# Wrap-around contact with a metallized end face: the equipotential shell

## Statement

A silicon core of cross-section $A$, perimeter $P$ and resistivity $\rho$ is covered by a silicide shell over $0<x<L$ and ends at $x=L$ on a silicide plug. The specific contact resistivities are $\rho_c$ on the side and $\rho_e$ on the end face. Define

$$L_T=\sqrt{\frac{\rho_c A}{\rho P}},\quad Z_0=\frac{\rho L_T}{A},\quad R_e=\frac{\rho_e}{A},\quad \ell=\frac{L}{L_T},\quad \eta=\frac{R_e}{Z_0}.$$

If shell and plug form one equipotential, the contact resistance is

$$R_0=Z_0\,q,\qquad q=\frac{\eta+\tanh\ell}{1+\eta\tanh\ell}.$$

It becomes $Z_0\coth\ell$ for $R_e\to\infty$ and $Z_0\tanh\ell$ for $R_e=0$.

The assumption examined here is the equipotential shell. Let the shell have resistivity $\rho_m$ and cross-section $A_m$, and let the current leave through the plug. With $\beta=(\rho_m/A_m)/(\rho/A)$, the first correction is

$$\boxed{\Delta R=\beta Z_0F,\quad F=\frac{(3-q^2)\,\ell}{2}-\frac{3q}{2}+2\eta e-\frac{\eta e^2}{2}}$$

where $e=1/(\cosh\ell+\eta\sinh\ell)$ is the fraction of the current that crosses the end face at $\beta=0$.

**Premises.** Both interfaces are ohmic, the potential is uniform over each cross-section of core and shell, the shell's outer surface is insulated, and the shell joins the plug without resistance. The plug is the reference equipotential. The contact resistance $R_c$ is the core potential at $x=0$, relative to the plug, divided by the total current $I$.

## Size in the nanowire

The model wire has a core radius of 10 nm and a NiSi shell 5 nm thick. The assumed parameters are $\rho=$ 0.001 Ω cm, $\rho_m=$ 2 × 10⁻⁵ Ω cm, $\rho_c=$ 10⁻⁸ Ω cm² and $\rho_e=$ 10⁻⁸ Ω cm². They give $L_T=$ 22.4 nm, $Z_0=$ 712 Ω, $\eta=$ 4.47 and $\beta=$ 0.0160.

| $L$ (nm) | $R_0$ (Ω) | $\Delta R$ (Ω) | $\Delta R/R_0$ (%) | $R_c$, all orders in $\beta$ (Ω) |
|---|---|---|---|---|
| 20 | 880.65 | 2.66 | 0.302 | 883.31 |
| 40 | 737.45 | 8.16 | 1.11 | 745.58 |
| 160 | 711.76 | 64.43 | 9.05 | 775.39 |

In this model, lengthening the contact from 40 nm to 160 nm lowers $R_0$ but raises $R_c$.

The contact resistance is plotted against $L$ for the resistive shell ($R_c$, all orders in $\beta$) and for the equipotential shell ($R_0$), with the core radius fixed at 10 nm, the shell thickness at 5 nm, $\rho=$ 0.001 Ω cm, $\rho_m=$ 2 × 10⁻⁵ Ω cm, $\rho_c=$ 10⁻⁸ Ω cm² and $\rho_e=$ 10⁻⁸ Ω cm². While $R_0$ falls and levels off, $R_c$ passes through a minimum near $L=$ 59 nm and then rises almost linearly.

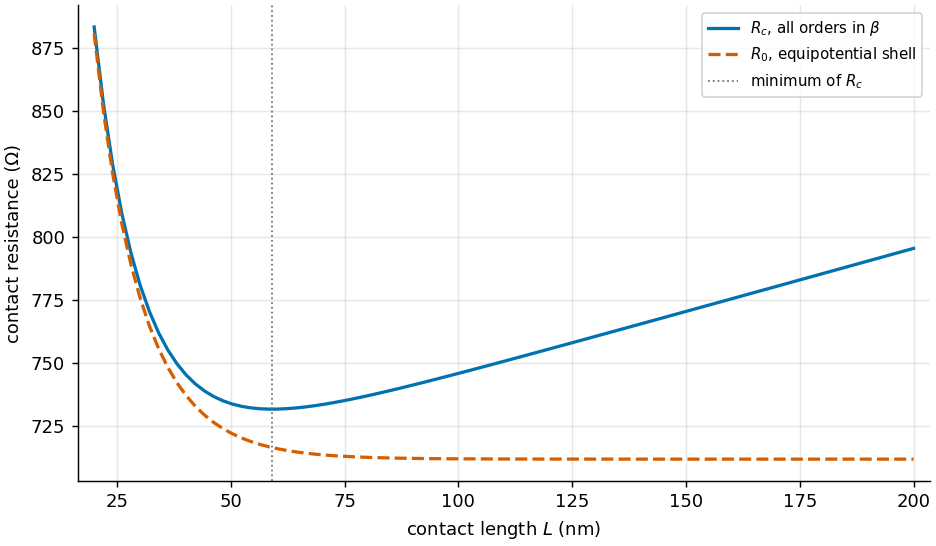

## Proof

**Where the assumption enters.** Let $i(x)$ be the fraction of $I$ carried by the core; the shell carries $1-i$. Let $V$ be the core potential minus the local shell potential. With $u=x/L_T$ and $v=V/(IZ_0)$, Ohm's law and current conservation give

$$\frac{dv}{du}=-i+\beta(1-i),\qquad \frac{di}{du}=-v.$$

The equipotential assumption deletes the term $\beta(1-i)$. The boundary conditions are $i(0)=1$ and $v(\ell)=\eta\,i(\ell)$.

**Equipotential result.** For $\beta=0$, $i''=i$ with primes denoting $d/du$, so

$$i_0=\cosh u-q\sinh u,\qquad q=v(0)=R_0/Z_0.$$

The condition $-i_0'(\ell)=\eta\,i_0(\ell)$ gives the stated $q$, and then $i_0(\ell)=e$.

**First correction.** Consider the dissipated power divided by $I^2Z_0$:

$$W[i]=\int_0^\ell\left[i^2+\beta(1-i)^2+i'^2\right]du+\eta\,i(\ell)^2.$$

The terms belong to the core, the shell, the side interface and the end face. With $i(0)=1$ fixed, stationarity of $W$ requires

$$i''=(1+\beta)i-\beta,\qquad -i'(\ell)=\eta\,i(\ell),$$

which are the circuit equations. By power balance, $W=R_c/Z_0$ at their solution. A first-order change of $i$ therefore alters $W$ in second order, and the first correction comes from the explicit $\beta$:

$$F=\int_0^\ell(1-i_0)^2\,du.$$

Because the quadratic part of $W$ is positive, its stationary value is a minimum. Inserting $i_0$ as a trial function shows that $R_c\le R_0+\Delta R$.

**The integral.** From $i_0''=i_0$,

$$\int_0^\ell i_0\,du=i_0'(\ell)-i_0'(0)=q-\eta e.$$

Also $i_0'^2-i_0^2=q^2-1$, and integrating $(i_0i_0')'=i_0'^2+i_0^2$ gives

$$2\int_0^\ell i_0^2\,du=q-\eta e^2+(1-q^2)\ell.$$

Substitution into $\ell-2\int_0^\ell i_0\,du+\int_0^\ell i_0^2\,du$ yields the boxed $F$. For $\ell\to\infty$ at fixed $\eta$, $q\to1$ and $e\to0$ exponentially, so $F-\ell\to-\tfrac32$. The correction then approaches

$$\frac{\rho_m}{A_m}\left(L-\tfrac32L_T\right).$$

**All orders in $\beta$.** With $\kappa=\sqrt{1+\beta}$, $C=\cosh\kappa\ell$ and $S=\sinh\kappa\ell$, solving the linear equations gives

$$\frac{R_c}{Z_0}=\frac{1}{1+\beta}\left[\beta\ell+\frac{\kappa S+\eta\left(2\beta+(1+\beta^2)C\right)}{\kappa(\kappa C+\eta S)}\right].$$

Its value at $\beta=0$ is $q$ and its derivative there is $F$. This formula supplies the last column of the table.